# Coulomb and Feynman exchange: one mode, two orbitals

**Student:** Coulomb gauge has an instantaneous interaction and two polarisations; Feynman gauge has four. Why should they agree?

**Lecturer:** Take $\hbar=c=1$, $e^2=4\pi\alpha$, metric $(+,-,-,-)$, $k_\mu=(\omega,-\mathbf q)$ and $q=|\mathbf q|\neq0$. In denominators, $k^2=\omega^2-q^2$ means $k^2+i0$. Gauss's law and the transverse polarisations give

$$D^C_{00}=\frac{i}{q^2},\qquad D^C_{0i}=0,\qquad D^C_{ij}=\frac{i}{k^2}\Big(\delta_{ij}-\frac{q_iq_j}{q^2}\Big).$$

Subtract $D^F_{\mu\nu}=-ig_{\mu\nu}/k^2$ component by component:

$$D^C_{\mu\nu}-D^F_{\mu\nu}=k_\mu f_\nu+f_\mu k_\nu,\qquad f_\mu=\frac{i\,(\omega,\mathbf q)}{2q^2k^2}.$$

This vanishes between two conserved currents, $k_\mu J^\mu=0$.

**Student:** That hides the mechanism. What cancels?

**Lecturer:** Keep one mode, with $\mathbf q$ along $z$ and $J^\mu=(\rho,\mathbf J_\perp,J_z)$. For $M=-iJ_1^{\mu*}D_{\mu\nu}J_2^\nu$,

$$M_C=\frac{\rho_1^*\rho_2}{q^2}+\frac{\mathbf J_{1\perp}^*\cdot\mathbf J_{2\perp}}{k^2},\qquad M_F=\frac{-\rho_1^*\rho_2+J_{1z}^*J_{2z}+\mathbf J_{1\perp}^*\cdot\mathbf J_{2\perp}}{k^2}.$$

Conservation says $J_z=\omega\rho/q$, so Feynman's scalar and longitudinal terms combine to $\rho_1^*\rho_2(\omega^2/q^2-1)/k^2=\rho_1^*\rho_2/q^2$. Their pole cancels, leaving the Coulomb term. At $\omega=q/2$ they contribute $4/3$ and $-1/3$ of it.

The two terms grow with opposite signs as $\omega$ approaches the pole at $\omega=q$, yet their sum stays at the Coulomb value. The plot shows the scalar term $-\rho_1^*\rho_2/k^2$, the longitudinal term $J_{1z}^*J_{2z}/k^2$ and their sum against $\omega/q$ for conserved currents, in units of $\rho_1^*\rho_2/q^2$. Only at $\omega=0$ does the scalar term supply the Coulomb term by itself.

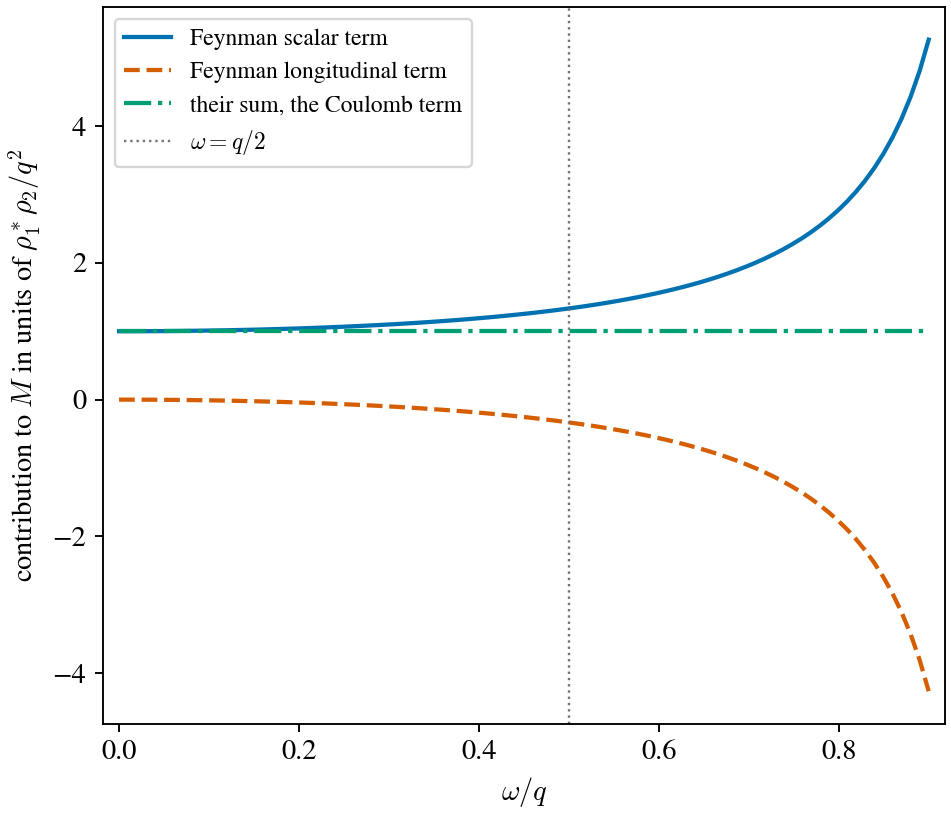

**Student:** Bound electrons aren't single modes. Try the $1s^2$ state of Sn⁴⁸⁺.

**Lecturer:** Take a fixed point nucleus with $Z=50$, electron mass $m$, $\lambda=Z\alpha m$ and $\gamma=\sqrt{1-(Z\alpha)^2}=0.9311$. Two Dirac–Coulomb orbitals suffice, with spinors $\chi_\uparrow,\chi_\downarrow$:

$$\psi_s=\sqrt{\frac{n(r)}2}\begin{pmatrix}\sqrt{1+\gamma}\,\chi_s\\ i\sqrt{1-\gamma}\,\boldsymbol\sigma\cdot\hat{\mathbf r}\,\chi_s\end{pmatrix},\qquad n\propto r^{2\gamma-2}e^{-2\lambda r},\qquad\int n\,d^3r=1.$$

As spin matrices, their density and current are $n$ and $Z\alpha\,n\,\boldsymbol\sigma\times\hat{\mathbf r}$. Fourier transformation gives

$$\rho=F(q),\qquad\mathbf J=-iZ\alpha\,G(q)\,\boldsymbol\sigma\times\hat{\mathbf q},$$

where $F=\langle j_0(qr)\rangle$ and $G=\langle j_1(qr)\rangle$ are spherical Bessel functions averaged over $n$. The one-photon exchange shift, direct minus exchange, is the spin-singlet expectation value of $e^2\int M\,d^3q/(2\pi)^3$. The orbitals are degenerate, so $\omega=0$ in both terms.

**Student:** Then the $00$ components already agree. Does conservation still matter?

**Lecturer:** Yes: at $\omega=0$, $M_C-M_F=J_{1z}^*J_{2z}/q^2$. It vanishes here because $\boldsymbol\sigma\times\hat{\mathbf q}$ is transverse.

**Student:** I want each gauge calculated separately.

**Lecturer:** In the singlet, $\langle(\boldsymbol\sigma_1\times\mathbf a)\cdot(\boldsymbol\sigma_2\times\mathbf b)\rangle=-2\,\mathbf a\cdot\mathbf b$. Coulomb gauge therefore gives

$$\Delta E_C=\frac{2\alpha}{\pi}\int_0^\infty\big[F^2+2(Z\alpha)^2G^2\big]\,dq.$$

For Feynman gauge, work in position space and average $\alpha[1+2(Z\alpha)^2\,\hat{\mathbf r}_1\cdot\hat{\mathbf r}_2]/r_{12}$ over $n(r_1)n(r_2)$. The angular integrals select the monopole and dipole of $1/r_{12}$:

$$\Delta E_F=\alpha R_0+\tfrac23\alpha(Z\alpha)^2R_1,\qquad R_l=\big\langle r_<^l/r_>^{l+1}\big\rangle,$$

with $r_<$ and $r_>$ the smaller and larger radius. Integrating over $r_1+r_2$ at fixed $u=r_</(r_1+r_2)$ leaves

$$R_l=4\lambda\,16^\gamma B\int_0^{1/2}u^{2\gamma+l}(1-u)^{2\gamma-1-l}\,du,\qquad B=\frac{\Gamma(4\gamma+1)}{16^\gamma\,\Gamma(2\gamma+1)^2}.$$

Integration by parts and the reflection $u\to1-u$ give

$$R_0=\frac{\lambda(1-B)}{\gamma},\qquad R_1=\lambda\,\frac{2\gamma+1-(6\gamma+1)B}{\gamma(2\gamma-1)}.$$

With $B=0.3869$:

| Contribution (eV) | Coulomb gauge, numerical integral | Feynman gauge, closed form |
|---|---|---|
| Charge–charge | 895.94 | 895.94 |
| Current–current | 47.22 | 47.22 |
| Total | 943.16 | 943.16 |

**Student:** They agree row by row. Is that the general statement?

**Lecturer:** No, the rows agree separately because $\omega=0$. At $\omega=q/2$ our single mode had charge terms in the ratio $4/3$, and the longitudinal term restored equality. The general statement concerns the sum: between conserved currents, Coulomb plus transverse exchange equals Feynman exchange.